# Nuclear recoil to all orders in $Z\alpha$: limits and scaling

## Premises

Units are $\hbar=c=1$. An electron of mass $m$ is bound to a spinless point nucleus of mass $M$ and charge number $Z$. The parameters are $\xi=Z\alpha$ and $x=m/M$, and $\gamma=\sqrt{1-\xi^2}$. Recoil is taken to first order in $x$, without radiative loops, for $0<\xi<\sqrt3/2$, that is $\gamma>1/2$. The Dirac Hamiltonian

$$H=\boldsymbol\alpha\cdot\mathbf p+\beta m+V,\qquad V=-\xi/r,$$

has eigenstates $|\nu\rangle$ with energies $\varepsilon_\nu$. Brackets $\langle\dots\rangle$ denote expectation values in the bound state $a$.

The starting point is Shabaev's recoil formula in the Coulomb gauge,

$$\Delta E=\frac{i}{2\pi M}\int d\omega\,\big\langle[\mathbf p-\mathbf D(\omega)]\,G(\varepsilon_a+\omega)\,[\mathbf p-\mathbf D(\omega)]\big\rangle,\tag{1}$$

$$G(E)=\sum_\nu\frac{|\nu\rangle\langle\nu|}{E-\varepsilon_\nu(1-i0)},\qquad \mathbf D(\omega)=\xi\left[\boldsymbol\alpha\frac{e^{i|\omega|r}}{r}+\nabla(\boldsymbol\alpha\cdot\nabla)\frac{e^{i|\omega|r}-1}{\omega^2r}\right].$$

Vector indices are contracted, and the integral covers the real axis with symmetric limits. The Fourier transform of $\mathbf D$ is $4\pi\xi\boldsymbol\alpha_\perp/(k^2-\omega^2-i0)$, with $\boldsymbol\alpha_\perp$ transverse to $\mathbf k$.

## Results

**Scaling.** The shift has the form $\Delta E=(m^2/M)F_a(\xi)$ with a dimensionless $F_a$.

**Decomposition.** The shift is $\Delta E=\Delta E_L+\Delta E_-+\Delta E_T$. The low-order part is the expectation value of the relativistic recoil operator,

$$\Delta E_L=\frac1{2M}\Big\langle p^2-\frac{\xi}{r}\big[\boldsymbol\alpha+(\boldsymbol\alpha\cdot\hat{\mathbf r})\hat{\mathbf r}\big]\cdot\mathbf p\Big\rangle=\frac{m^2-\varepsilon_a^2}{2M}.\tag{2}$$

The Coulomb part of (1) adds

$$\Delta E_-=-\frac1M\sum_{\varepsilon_\nu<0}|\langle a|\mathbf p|\nu\rangle|^2,\tag{3}$$

and $\Delta E_T$ is the transverse-photon remainder (6).

**Ground state.** For 1s, $\Delta E_L=m^2\xi^2/2M$. Its $\xi^4$ term vanishes: the reduced mass supplies $+m^2\xi^4/8M$, and a further recoil term supplies $-m^2\xi^4/8M$. As $\xi\to0$,

$$\Delta E_-\simeq-\tfrac43E_5,\qquad \Delta E_T=\Big[\tfrac23\ln\frac1\xi+O(1)\Big]E_5,\qquad E_5=\frac{m^2\xi^5}{\pi M}.\tag{4}$$

**Crossovers for 1s.** The $\boldsymbol\alpha$-dependent (magnetic) term of (2) reaches the size of $\Delta E_L$ at $\xi$ = 0.538. The nonrelativistic shift of second order in $x$ exceeds $m^2\xi^4/8M$ in magnitude for $x>\xi^2/4$.

## Dimensional analysis

Measure lengths in $1/m$ and energies in $m$. Then $H/m$ depends on $\xi$ alone. In (1), $d\omega$ and each factor $\mathbf p-\mathbf D$ supply one power of $m$, and $G$ removes one. This proves the scaling law.

For small $\xi$ the integrand has three frequency scales: the level spacing $m\xi^2$, the inverse orbital radius $m\xi$, and the pair-creation scale $m$. For $|\omega|r\ll1$,

$$\mathbf D(\omega)=\frac{\xi}{2r}\big[\boldsymbol\alpha+(\boldsymbol\alpha\cdot\hat{\mathbf r})\hat{\mathbf r}\big]+\tfrac23i\xi|\omega|\boldsymbol\alpha+O(\xi\omega^2r).\tag{5}$$

The crossover from static to retarded exchange therefore lies at $|\omega|\sim m\xi$.

## Proof of the decomposition

In the Coulomb term $\mathbf pG\mathbf p$, each intermediate state contributes

$$\frac{i}{2\pi}\int\frac{d\omega}{\omega+\varepsilon_a-\varepsilon_\nu\pm i0}=\pm\frac12,$$

with the sign of $\varepsilon_\nu$. Completeness turns the resulting sum into $\langle p^2\rangle/2M+\Delta E_-$.

For the terms linear in $\mathbf D$, put $\mathbf Q=[\mathbf p,V]=-i\nabla V$. The Dirac equation gives

$$\langle a|\mathbf pG=\frac{\langle a|(\mathbf p+\mathbf QG)}{\omega+i0},\qquad G\mathbf p|a\rangle=\frac{(\mathbf p-G\mathbf Q)|a\rangle}{\omega+i0}.$$

Since $\mathbf D$ is even in $\omega$ and divergence-free, the pieces without $G$ integrate to $-\langle\mathbf D(0)\cdot\mathbf p\rangle/M$. By (5) this is the magnetic term of (2). What remains is

$$\Delta E_T=\frac{i}{2\pi M}\int d\omega\,\Big\langle\mathbf DG\mathbf D+\frac{\mathbf DG\mathbf Q-\mathbf QG\mathbf D}{\omega+i0}\Big\rangle.\tag{6}$$

To evaluate (2), use $\boldsymbol\alpha\cdot\mathbf p|a\rangle=(\varepsilon_a-V-\beta m)|a\rangle$. Because $\varepsilon_a\propto m$, the Hellmann–Feynman theorem gives $\langle\beta\rangle=\varepsilon_a/m$. Hence

$$\langle p^2\rangle=m^2-\varepsilon_a^2+W,\qquad W=\langle V^2\rangle-2\varepsilon_a\langle V\rangle+2m\langle\beta V\rangle.$$

Next write $2\mathbf D(0)=-2V\boldsymbol\alpha-i\xi[H,\hat{\mathbf r}]$. The relation $\langle[H,\hat{\mathbf r}\cdot\mathbf p]\rangle=0$ holds because its surface term at the origin vanishes at least as fast as $r^{2\gamma-1}$. It gives $\langle[H,\hat{\mathbf r}]\cdot\mathbf p\rangle=-i\xi\langle r^{-2}\rangle$, so

$$2\langle\mathbf D(0)\cdot\mathbf p\rangle=-2\langle V(\varepsilon_a-V-\beta m)\rangle-\langle V^2\rangle=W.$$

Thus $W$ cancels, and (2) follows.

## Weak coupling

With the binding energy $b=m-\varepsilon_a$, equation (2) reads

$$\Delta E_L=xb-\frac{b^2}{2M}.$$

Since $b\propto m$, the term $xb$ is the first-order effect of replacing $m$ by the reduced mass $\mu=m/(1+x)$. For 1s, $b=m(1-\gamma)$ and

$$xb=\frac{m^2}{M}\Big(\frac{\xi^2}2+\frac{\xi^4}8+\dots\Big),\qquad-\frac{b^2}{2M}=-\frac{m^2}{M}\Big(\frac{\xi^4}8+\dots\Big).$$

The cancellation continues through all higher orders, because $m^2-\varepsilon_a^2=m^2\xi^2$.

For principal quantum number $n$ and angular momentum $j$, the Dirac spectrum is $\varepsilon_a=m[1+\xi^2/(n-\delta)^2]^{-1/2}$, with $\delta=j+\tfrac12-\sqrt{(j+\frac12)^2-\xi^2}$. Therefore

$$\Delta E_L=\frac{m^2}{2M}\left[\frac{\xi^2}{n^2}+\frac{\xi^4}{n^4}\Big(\frac{n}{j+\frac12}-1\Big)+O(\xi^6)\right].$$

The $\xi^4$ term vanishes for $n=j+\frac12$ and falls as $n^{-3}$ at large $n$ and fixed $j$.

## Strong coupling

Both radial components of the 1s state are proportional to $r^{\gamma-1}e^{-m\xi r}$. Hence $\langle\beta V\rangle=\gamma\langle V\rangle$ and $W=\langle V^2\rangle=2m^2\xi^4/[\gamma(2\gamma-1)]$. The kinetic and magnetic terms of (2) are $(1+\rho)\Delta E_L$ and $-\rho\,\Delta E_L$, where

$$\rho=\frac{2\xi^2}{\gamma(2\gamma-1)}=2\xi^2+3\xi^4+\dots$$

As $\gamma\to1/2$, $\rho\simeq3/(2\gamma-1)$: the two terms diverge while their sum stays finite. The crossover $\rho=1$ requires $4\gamma^2-\gamma-2=0$, so $\gamma=(1+\sqrt{33})/8$ and $\xi/\alpha$ = 73.7.

The magnitude of each term of (2), in units of $\Delta E_L$, is plotted against $\xi$ for the 1s state. The magnetic term follows $2\xi^2$ at weak coupling, then rises above it and reaches $\Delta E_L$ at $\xi$ = 0.538. Beyond this crossover the kinetic and magnetic curves approach each other on the logarithmic scale, and $\Delta E_L$ is the finite difference of two magnitudes that diverge as $\xi\to\sqrt3/2$.

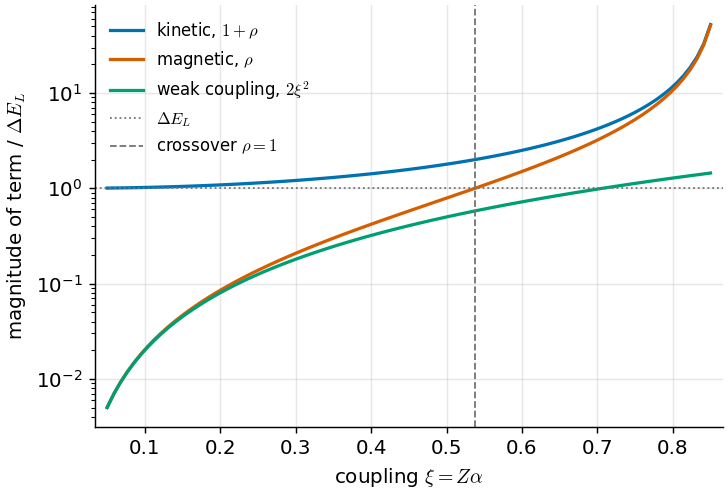

The ratio of $b^2/2M$ to $xb$ is $(1-\gamma)/2$. It stays below $1/4$, so the reduced-mass term is the larger throughout the range. For point nuclei:

| $Z$ | $\xi$ | $\rho$ | $2\xi^2$ | $(1-\gamma)/2$ |
|---|---|---|---|---|
| 1 | 0.00730 | 1.07 × 10⁻⁴ | 1.07 × 10⁻⁴ | 1.33 × 10⁻⁵ |
| 14 | 0.102 | 0.0212 | 0.0209 | 0.00262 |
| 42 | 0.306 | 0.218 | 0.188 | 0.0241 |
| 83 | 0.606 | 1.56 | 0.734 | 0.102 |

## The fifth-order terms for 1s

The Schrödinger density at the origin is $|\psi(0)|^2=(m\xi)^3/\pi$, so $E_5=\xi^2|\psi(0)|^2/mM$.

**Negative energies.** In (3), use $\langle\nu|\mathbf p|a\rangle=\langle\nu|\mathbf Q|a\rangle/(\varepsilon_a-\varepsilon_\nu)$. At leading order in $\xi$, the states $\nu$ are free waves of energy $-E=-\sqrt{m^2+k^2}$, and the bound state is $\psi(0)$ times a spinor at rest. That spinor has negative-energy weight $(E-m)/2E$, and the Fourier transform of $\mathbf Q$ has modulus $4\pi\xi/k$. With $u=k/(E+m)$,

$$\Delta E_-\simeq-\frac{|\psi(0)|^2}{M}\int\frac{d^3k}{(2\pi)^3}\frac{(4\pi\xi)^2}{k^2}\frac{E-m}{2E(E+m)^2}=-4E_5\int_0^1u^2\,du=-\tfrac43E_5.$$

Half of the integral comes from $k/m$ above 4.29, so its momenta are of order $m$, as the approximation requires.

**Power counting in (6).** Within the orbit, $\mathbf Q\sim m^2\xi^3$ and $\mathbf D\sim m\xi^2\boldsymbol\alpha$. The matrix $\boldsymbol\alpha$ is of order $\xi$ between positive-energy states and of order 1 between states of opposite energy sign.

The mixed terms with $\mathbf D(0)$ and positive energies count as $\xi^4$, but their integral vanishes because both poles lie below the real axis. Their retarded part is of order $E_5$ at $|\omega|\sim m\xi^2$ and at $|\omega|\sim m\xi$. So is $\mathbf DG\mathbf D$ with negative energies at $|\omega|\sim m\xi$. At $|\omega|\sim m$ the interaction is a contact term, again of order $E_5$. Logarithms arise in the two intervals between these scales, each of which has $\int d\omega/|\omega|=2\ln(1/\xi)$.

**Lower interval, $m\xi^2\ll|\omega|\ll m\xi$.** Here $G\to1/\omega$ and $\boldsymbol\alpha\to\mathbf p/m$. Insert the linear term of (5) and use $\langle\mathbf p\cdot\mathbf Q-\mathbf Q\cdot\mathbf p\rangle=-\langle\nabla^2V\rangle=-4\pi\xi|\psi(0)|^2$. The mixed terms give

$$\tfrac43E_5\int\frac{d\omega}{|\omega|}=\tfrac83E_5\ln\frac1\xi.$$

**Upper interval, $m\xi\ll|\omega|\ll m$.** Here the wave function reduces to $\psi(0)$. The mixed terms drop out, since $\mathbf Q$ is parallel to $\mathbf k$ and $\mathbf D$ is transverse. In $\mathbf DG\mathbf D$ the negative energies give $G\to1/2m$, and

$$\int\frac{d^3k}{(2\pi)^3}\frac{2(4\pi\xi)^2}{(k^2-\omega^2-i0)^2}=\frac{4\pi i\xi^2}{|\omega|}.$$

The contribution is $-E_5\int d\omega/|\omega|=-2E_5\ln(1/\xi)$. Adding the two intervals completes (4).

## The mass ratio

The nonrelativistic two-body problem gives the 1s shift for any $x$:

$$\frac{(m-\mu)\xi^2}{2}=\frac{m\xi^2}{2}\,\frac{x}{1+x}.$$

The last factor is $x-x^2+\dots$ for small $x$ and $1-1/x+\dots$ for large $x$, with the crossover at $x=1$. The linear term reproduces (2). The quadratic term $-m\xi^2x^2/2$ lies outside (1), and its magnitude relative to $m^2\xi^4/8M$ is $4x/\xi^2$. This proves the crossover at $x=\xi^2/4$.

## Hydrogen 1s

Take $Z=1$ and $M$ equal to the proton mass, so that $x$ = 5.446 × 10⁻⁴. Energies are divided by $h$.

| Term | Formula | Value (MHz) |
|---|---|---|
| Low-order part | $m^2\xi^2/2M$ | 1.792 × 10⁶ |
| Its magnetic term | $-\rho\,\Delta E_L$ | −190.8 |
| Fourth order of the reduced-mass term | $m^2\xi^4/8M$ | 23.85 |
| Recoil beyond the reduced mass | $-b^2/2M$ | −23.85 |
| Negative energies, leading term | $-\frac43E_5$ | −0.591 |
| Logarithmic term of $\Delta E_T$ | $\frac23E_5\ln(1/\xi)$ | 1.45 |
| Second order in $x$ | $-m\xi^2x^2/2$ | −975.8 |

The second, third and fourth rows are contained in the first. The logarithmic row omits the $O(1)$ term of (4), whose unit is $E_5/h$ = 0.443 MHz. Hydrogen has $4x/\xi^2$ = 40.9, so its second-order reduced-mass shift is larger in magnitude than either of the two cancelling $\xi^4$ terms.